Spill-back from a graded transfer channel: a three-site model

1. The channel

In a CMOS pixel a transfer gate connects the photodiode to the floating diffusion. Electrons left under the gate when it closes end in one or the other. The share that returns to the photodiode is the spill-back fraction f. We find it from a model with three sites and then from the full drift-diffusion equation. At each "Predict", work out an answer before reading on.

The premises are these.

• The channel is one-dimensional, of length L. Position is written s = x/L, with the photodiode at s = 0 and the floating diffusion at s = 1.
• At time t = 0 the electrons are spread uniformly over the channel. From then on the potential does not change.
• The electrostatic potential rises linearly by V toward the floating diffusion. An electron's potential energy in units of kT is therefore w(s) = −us, with u = qV/kT. Here q is the positive elementary charge, k is Boltzmann's constant and T is the temperature.
• The electrons are nondegenerate and move independently, with a constant diffusion coefficient D and the mobility qD/kT of the Einstein relation. There is no trapping, generation or recombination in the channel.
• Both ends absorb: an electron that touches an end stays out of the channel.

Use the scaled time τ = Dt/L², and scale the density ρ so that it starts at 1. With the particle flux j counted positive toward the floating diffusion, the drift-diffusion equation is

∂ρ/∂τ = −∂j/∂s,
j = −∂ρ/∂s − ρ dw/ds = −e^(−w) ∂(e^w ρ)/∂s,   (1)

with ρ = 0 at both ends.

Predict: at a fixed drop V, does a longer channel return a larger share?

It does not, because neither L nor D appears in the scaled problem. Its modes are e^(us/2) sin(nπs), with n = 1, 2, …, and they decay at the positive rates n²π² + u²/4. Every electron therefore leaves, and the share leaving at s = 0 is a function f(u) of the drop alone. Mirror symmetry gives f(0) = 1/2.

Our example is a drop of 50 mV at 300 K. Then kT/q = 25.85 mV and u = 1.934.

2. Three sites

A model needs two sites for the two destinations and at least one more for an electron whose destination is still open. Take site 0 as the photodiode, site 1 as the centre of the channel and site 2 as the floating diffusion. An electron hops from the centre to site 0 at the rate r₋ and to site 2 at the rate r₊, and does not hop back. With r = r₋ + r₊, the occupations obey

dn₀/dt = r₋n₁,   dn₁/dt = −rn₁,   dn₂/dt = r₊n₁.

The solution is n₁(t) = n₁(0)e^(−rt) and n₀(t) = n₀(0) + (r₋/r)n₁(0)(1 − e^(−rt)). The final share in the photodiode is

n₀(∞) = n₀(0) + p n₁(0),   p = r₋/r.   (2)

The sum r sets the clock of the model and drops out of the final share. We need the ratio of the rates, and we choose it so that the centre site divides its electrons as the centre of the channel does.

Predict: is r₊/r₋ equal to e^u or to e^(u/2)?

Feed electrons steadily into the channel at s = 1/2. A constant flux of size j₋ then runs to the photodiode and one of size j₊ to the floating diffusion. Since the electrons are independent, these fluxes are in the ratio of the two exit probabilities. Integrate the flux law in (1) over each half, with ρ = 0 at the ends. Each half gives an expression for the value of e^w ρ at the centre, and the two must agree:

j₋A = j₊B,

where A is the integral of e^w from 0 to 1/2 and B is its integral from 1/2 to 1. Hence

p = j₋/(j₋ + j₊) = B/(A + B).   (3)

For the linear profile, a shift of s by 1/2 multiplies e^w by e^(−u/2). So B = A e^(−u/2), the ratio of the rates is e^(u/2), and

p(u) = 1/(e^(u/2) + 1).   (4)

In the example, an electron that starts at the centre returns with probability 0.275.

3. Loading the sites

The electrons start all along the channel, so we must decide what share to place on each site. Follow each electron until it first touches one of the points s = 0, 1/2 or 1, and assign it to that site. The potential is static and the motion has no memory, so the time at which an electron reaches the centre has no effect on its destination. For counting destinations, all of them can be placed on their sites at t = 0.

Predict: the field pushes electrons toward the floating diffusion. Does the centre receive more than half of them, less than half, or half?

Each half of the channel is a copy of the whole: it is uniformly filled, has a linear profile, and counts an electron as soon as it touches an end. Its drop is u/2, and its length does not matter, by Section 1. The share of its electrons that first touch its photodiode-side end is therefore

g = f(u/2).

The first half holds 1/2 of all electrons and sends g/2 to site 0 and (1 − g)/2 to the centre. The second half sends g/2 to the centre and (1 − g)/2 to site 2. Adding the shares gives

n₀(0) = g/2,   n₁(0) = 1/2,   n₂(0) = (1 − g)/2.

The centre receives half, whatever the drop. What the field adds to it from one side, the field takes away on the other.

Insert this loading in (2):

f(u) = (1/2) p(u) + (1/2) f(u/2).   (5)

No approximation to (1) has been made in this step. The first term counts the electrons that touch the centre and then return. The second counts those that reach the photodiode without touching the centre.

4. Solving the model

Equation (5) still contains the unknown f on its right side. But the same three sites describe the half channel, with u replaced by u/2, then the quarter channel, and so on.

Predict: after M uses of (5), how much of f can still be undetermined?

Each use halves the weight of the unknown term:

f(u) = S_M + 2^(−M) f(u/2^M),

S_M = Σ 2^(−m)/(e^(u/2^m) + 1), summed over m = 1 to M.

Any fraction lies between 0 and 1, so f lies between S_M and S_M + 2^(−M). The sums S_M therefore converge to f.

To do the sum for u ≠ 0, use the identity

1/(e^y + 1) = 1/(e^y − 1) − 2/(e^(2y) − 1),

which follows on putting the right side over the denominator (e^y − 1)(e^y + 1).

Predict: with y = u/2^m, which terms survive in S_M?

Define C_m = 2^(−m)/(e^(u/2^m) − 1). The identity turns the m-th term of the sum into C_m − C_(m−1). Neighbouring terms cancel and leave

S_M = C_M − C₀ = 2^(−M)/(e^(u/2^M) − 1) − 1/(e^u − 1).

As M grows, 2^M (e^(u/2^M) − 1) tends to u, so C_M tends to 1/u. The spill-back fraction is

f(u) = 1/u − 1/(e^u − 1).   (6)

5. The numbers

In the table, row M applies the three-site model to a piece of the channel whose drop is u/2^(M−1). The last two columns are the bounds on f reached at that stage.

M    drop/kT    p of piece    S_M       S_M + 2^(−M)
1    1.934      0.2755        0.1377    0.6377
2    0.967      0.3814        0.2331    0.4831
3    0.484      0.4399        0.2881    0.4131
4    0.242      0.4698        0.3174    0.3799
5    0.121      0.4849        0.3326    0.3638

The bounds close in on the value given by (6):

f = 0.5170 − 0.1690 = 0.3481.

Now read the same number from the three sites. Equation (6) at half the drop gives g = 0.4206. Sites 0, 1 and 2 are loaded with 0.2103, 1/2 and 0.2897. The centre then passes a further 0.1377 to the photodiode, which brings its share to 0.3481.

Of the returning electrons, 60 percent never touch the centre. Placing all the charge at the centre would miss this route and give 0.275, which is below the correct 0.348.

For a count of electrons, take an assumed packet of 200 electrons, each placed independently and uniformly. Each returns with probability f, so the number returning from a packet of N is binomial, with mean Nf and variance Nf(1 − f). The model packet returns 69.6 electrons on average, with a standard deviation of 6.74 electrons.

6. The general statement

Now drop the sites and let w(s) be any continuous, piecewise smooth profile, keeping the other premises. The decay rates of (1) are the eigenvalues of a Sturm–Liouville problem with absorbing ends and are positive, so the channel again empties.

Let Θ(s) and Φ(s) be the integrals of ρ and j over all τ. Then Φ(s) is the net share of the electrons that crosses the point s toward the floating diffusion.

Predict: what shape does Φ(s) have?

It is a straight line, whatever the profile. The density falls from 1 to 0 at every interior point, so the continuity equation gives dΦ/ds = 1. At the photodiode end Φ(0) = −f. Hence Φ(s) = s − f.

The flux law, integrated over time, reads

(s − f) e^w = −d(e^w Θ)/ds.

Integrate from 0 to 1. The right side gives zero, because Θ vanishes at both ends, and so

f = ∫ s e^w ds / ∫ e^w ds,   (7)

with both integrals taken from 0 to 1. The spill-back fraction is the mean of s under the weight e^w, which favours the places where the potential energy is high.

For w = −us the denominator is (1 − e^(−u))/u and the numerator is (1 − e^(−u))/u² − e^(−u)/u. Their ratio is 1/u − 1/(e^u − 1), the three-site result (6).

The agreement can be traced term by term. By (3), the first half of the channel carries the share 1 − p of the weight and the second half the share p. Let g₁ and g₂ be the spill-back fractions of the two halves taken as separate channels. By (7), the mean of s is g₁/2 in the first half and (1 + g₂)/2 in the second. Therefore

f = (1 − p)g₁/2 + p(1 + g₂)/2 = g₁/2 + p(1 − g₁ + g₂)/2.   (8)

This is (2) with the loading n₀(0) = g₁/2 and n₁(0) = (1 − g₁ + g₂)/2. A uniform slope makes g₁ = g₂, which fixes the centre's load at 1/2 and turns (8) into (5).

7. Using the result

Predict: does doubling the drop halve the spill-back?

It does not. Equation (5) gives f(2u) = f(u)/2 + p(2u)/2, and p is positive, so more than half remains. Raising the drop to 100 mV lowers f from 0.348 to 0.237.

A larger drop does help at every u. Differentiating (7) for the linear profile shows that df/du is minus the variance of s under the weight e^w, which is negative. For small u, the expansion of (6) begins 1/2 − u/12. For large u, the product uf tends to 1. Since the drift speed is v = uD/L, the limiting form 1/u equals the share of the electrons that start within a distance D/v of the photodiode.

Predict: what drop brings f down to 0.1 at 300 K?

Solving (6) gives u = 9.995, or 258 mV. Setting the centre probability (4) equal to the same target would give 114 mV, less than half as much. The reason is that p falls exponentially at large u, while f falls as 1/u.

Solving (6) and (4) for the target amounts to finding where f and p cross the horizontal line in the plot, which shows both against the drop V at 300 K. On the logarithmic scale p becomes a straight line and meets the target at 114 mV. The full fraction f bends toward its limiting form 1/u and does not meet the target until 258 mV.

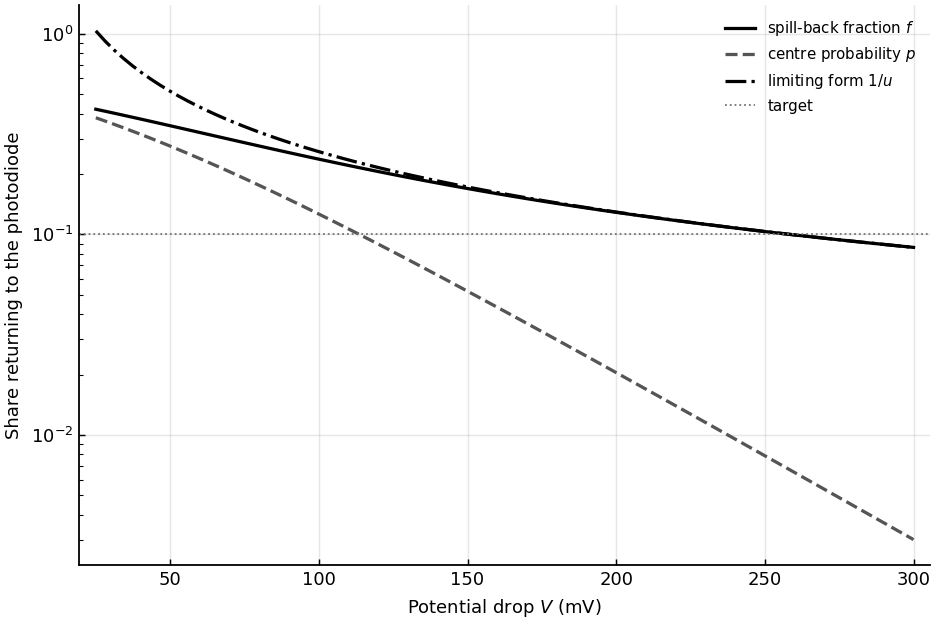

Predict: keep the total drop at 50 mV, but put all of it in one half of the channel and leave the other half flat. Which half should have the slope?

Use (3) and (8). With the slope in the first half, g₁ = f(u), g₂ = 1/2, A = (1 − e^(−u))/(2u) and B = e^(−u)/2. These give p = 0.246 and a spill-back fraction of 0.316.

With the slope in the second half, g₁ = 1/2, g₂ = f(u), A = 1/2 and B = (1 − e^(−u))/(2u). These give p = 0.307 and a spill-back fraction of 0.380.

At this drop, the slope next to the photodiode returns fewer electrons than the uniform slope's 0.348, and the slope next to the floating diffusion returns more.